# Slonczewski tunnelling polarisation of free-electron ferromagnets

## Statement

Two ferromagnets $j=1,2$ with parabolic bands of mass $m$ are separated by a nonmagnetic rectangular barrier of thickness $d$ and the same mass. At the Fermi energy and normal incidence, the spin states of electrode $j$ have wave numbers $k_{j\uparrow}>k_{j\downarrow}>0$. The unit vector $\mathbf n_j$ is the spin direction of the $\uparrow$ states, and $\theta$ is the angle between $\mathbf n_1$ and $\mathbf n_2$. A barrier of height $\phi$ above the Fermi energy gives the decay constant $\kappa=\sqrt{2m\phi}/\hbar$.

Take linear response at zero temperature, coherent tunnelling, a conserved transverse wave vector and a junction area $A$ large enough to replace the sum over transverse modes by an integral. To leading order as $d\to\infty$,

$$G=G_0\,(1+P_1P_2\cos\theta),\qquad
P_j=\frac{k_{j\uparrow}-k_{j\downarrow}}{k_{j\uparrow}+k_{j\downarrow}}\;
\frac{\kappa^2-k_{j\uparrow}k_{j\downarrow}}{\kappa^2+k_{j\uparrow}k_{j\downarrow}} .$$

With the interface factor $D(k)=\kappa k/(\kappa^2+k^2)$ and the sum $\Sigma_j=D(k_{j\uparrow})+D(k_{j\downarrow})$, the prefactor is

$$G_0=\frac{e^2}{h}\,\frac{A\kappa}{4\pi d}\;8\,\Sigma_1\Sigma_2\,\exp(-2\kappa d).$$

The polarisation $P_j$ is positive for $\kappa^2>k_{j\uparrow}k_{j\downarrow}$, zero at equality and negative for a lower barrier.

## Smallest model

Keep one transverse mode, at normal incidence, and its two spin states. Every operator is then a $2\times2$ matrix. The wave-number matrix of electrode $j$ is

$$K_j=\frac{k_{j\uparrow}+k_{j\downarrow}}2+\frac{k_{j\uparrow}-k_{j\downarrow}}2\,\mathbf n_j\cdot\boldsymbol\sigma .$$

Define

$$\varepsilon=\exp(-2\kappa d),\quad D_j=\kappa K_j(K_j^2+\kappa^2)^{-1},\quad R_j=(K_j-i\kappa)(K_j+i\kappa)^{-1}.$$

For every $d>0$ the conductance is $(e^2/h)\,T$ with

$$T=16\,\varepsilon\,\mathrm{Tr}\!\left[D_2\,Q^{-1}D_1\,(Q^{-1})^\dagger\right],\qquad Q=1-\varepsilon R_1R_2 .$$

As $d\to\infty$, $Q\to1$ and

$$T\to 8\,\varepsilon\,\Sigma_1\Sigma_2\,(1+P_1P_2\cos\theta).$$

This is the angular law of the general statement, with the same $P_j$. The planar junction adds the mode-counting factor $A\kappa/(4\pi d)$.

## Numbers for a model Fe/Si/Fe junction

Both electrodes have the assumed wave numbers $k_\uparrow=$ 1.1 Å⁻¹ and $k_\downarrow=$ 0.4 Å⁻¹. The mass is assumed to be the free-electron mass everywhere, and the thickness is an assumed 1 nm. The silicon layer is represented by a rectangular barrier. Its height is assumed to be half the compiled band gap of 1.12 eV (300 K; Wing 2021), so $\phi=$ 0.560 eV.

These inputs give $\kappa=$ 0.383 Å⁻¹, $D(k_\uparrow)=$ 0.311, $D(k_\downarrow)=$ 0.500 and

$$P_1=P_2=P,$$

with $P=$ −0.233. The minority electrons have the larger interface factor, so the polarisation is negative.

| $\theta$ | $T$, closed form at finite $d$ | $8\varepsilon\Sigma^2(1+P^2\cos\theta)$ |
|---|---|---|
| $0$ | 0.0025887 | 0.0025903 |
| $\pi/2$ | 0.0024555 | 0.0024569 |
| $\pi$ | 0.0023223 | 0.0023236 |

The contrast $[T(0)-T(\pi)]/[T(0)+T(\pi)]$ is 0.05424 from the closed form, and the thick-barrier law gives $P^2=$ 0.05427. The expansion parameter is $\varepsilon=$ 4.68 × 10⁻⁴.

The polarisation of this model vanishes at the barrier height

$$\phi_0=\frac{\hbar^2k_\uparrow k_\downarrow}{2m},$$

which is 1.68 eV. This exceeds the compiled gap, so $P$ is negative in the model for every barrier height between zero and the full gap.

## Proof for one mode

Let the barrier occupy $0<x<d$. The spinor is $e^{iK_1x}a+e^{-iK_1x}b$ on the left and $e^{iK_2(x-d)}c$ on the right. The masses are equal, so $\psi$ and $\psi'$ are continuous. Carrying their values from $x=d$ back to $x=0$ gives

$$\psi(0)=\Big[\cosh\kappa d-\frac{i}{\kappa}\sinh\kappa d\;K_2\Big]c,$$

$$\psi'(0)=\big[-\kappa\sinh\kappa d+i\cosh\kappa d\;K_2\big]c .$$

The combination $iK_1\psi(0)+\psi'(0)=2iK_1a$ eliminates $b$. Hence $Mc=2iK_1a$, where

$$M=i\cosh\kappa d\,(K_1+K_2)+\frac{\sinh\kappa d}{\kappa}\,(K_1K_2-\kappa^2).$$

Separating the growing and decaying exponentials factorises this matrix:

$$M=\frac{e^{\kappa d}}{2\kappa}\,(K_1+i\kappa)\,\big[1-\varepsilon R_1R_2\big]\,(K_2+i\kappa).$$

Each $K_j$ is Hermitian, so each $R_j$ is unitary. Since $\varepsilon<1$, the bracket $Q$ is invertible.

Particle flux is proportional to $a^\dagger K_1a$ on the incoming side and to $c^\dagger K_2c$ on the outgoing side. The flux-normalised transmission matrix is therefore $t=2i\,K_2^{1/2}M^{-1}K_1^{1/2}$. The Landauer formula has $T=\mathrm{Tr}\,t^\dagger t$, and inserting $M^{-1}$ yields the closed form above.

For $d\to\infty$ there remains $T\to16\varepsilon\,\mathrm{Tr}[D_2D_1]$. Each $D_j$ has the eigenvalues $D(k_{j\uparrow})$ and $D(k_{j\downarrow})$ along $\mathbf n_j$, so

$$D_j=\frac{\Sigma_j}{2}\,(1+P_j\,\mathbf n_j\cdot\boldsymbol\sigma),\qquad
P_j=\frac{D(k_{j\uparrow})-D(k_{j\downarrow})}{D(k_{j\uparrow})+D(k_{j\downarrow})}.$$

The trace is $\mathrm{Tr}[D_2D_1]=\tfrac12\Sigma_1\Sigma_2(1+P_1P_2\cos\theta)$. Over a common denominator, the numerator of $P_j$ contains

$$k_\uparrow(k_\downarrow^2+\kappa^2)-k_\downarrow(k_\uparrow^2+\kappa^2)=(k_\uparrow-k_\downarrow)(\kappa^2-k_\uparrow k_\downarrow).$$

The denominator contains $(k_\uparrow+k_\downarrow)(\kappa^2+k_\uparrow k_\downarrow)$. Their ratio is the stated polarisation.

## From one mode to the planar junction

At transverse wave number $q$, replace $\kappa^2$ by $\kappa^2+q^2$ and each $k^2$ by $k^2-q^2$. For small $q$,

$$\exp\!\big(-2d\sqrt{\kappa^2+q^2}\big)\simeq\exp(-2\kappa d)\,\exp(-q^2d/\kappa).$$

As $d$ grows, the weight concentrates at $q=0$. Laplace's method evaluates the remaining factors there and gives

$$A\int\frac{d^2q}{(2\pi)^2}\,\exp(-q^2d/\kappa)=\frac{A\kappa}{4\pi d}.$$

Multiplying the one-mode result by this factor proves the general statement.

## Consequences of the sign change

The interface factor obeys $D(k)=D(\kappa^2/k)$. It rises with $k$ up to $k=\kappa$ and falls beyond. The two spin states therefore have equal factors when $k_\uparrow k_\downarrow=\kappa^2$.

With identical electrodes the angular term is $P^2\cos\theta$. Lowering the barrier through $\phi_0$ makes this term vanish and return with the same sign, so the sign of this term does not reveal the sign of $P$.

The polarisation $P$ changes sign at $\phi_0$, whereas the relative amplitude $P^2$ of the angular term only touches zero there. Both are plotted against the barrier height $\phi$ in the thick-barrier limit, for identical electrodes with $k_\uparrow=$ 1.1 Å⁻¹, $k_\downarrow=$ 0.4 Å⁻¹ and the free-electron mass.

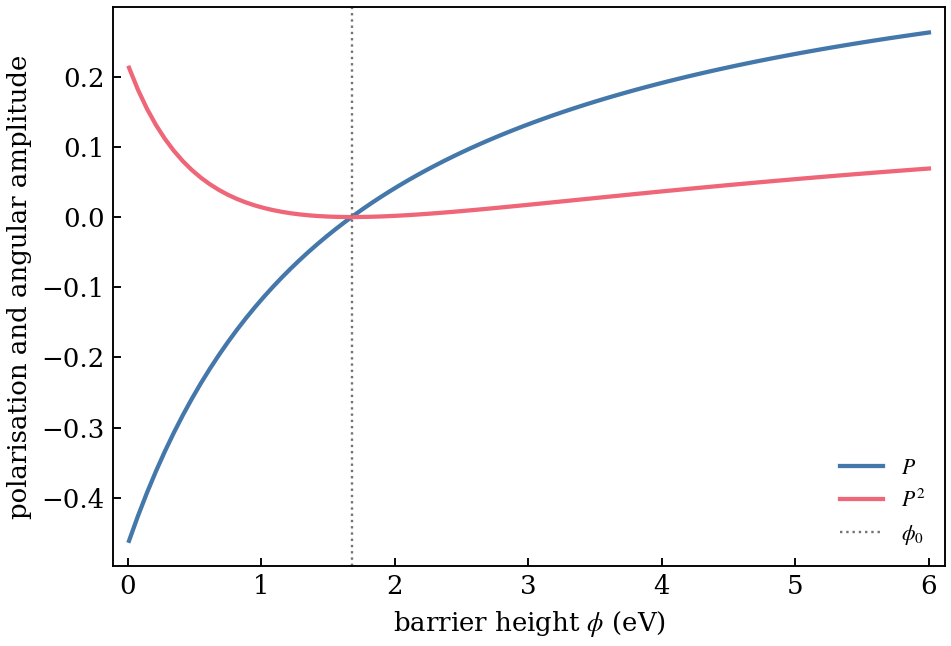

With different electrodes, let $\kappa^2$ lie between $k_{1\uparrow}k_{1\downarrow}$ and $k_{2\uparrow}k_{2\downarrow}$. Then $P_1P_2<0$, and the antiparallel configuration has the larger conductance in the thick-barrier limit.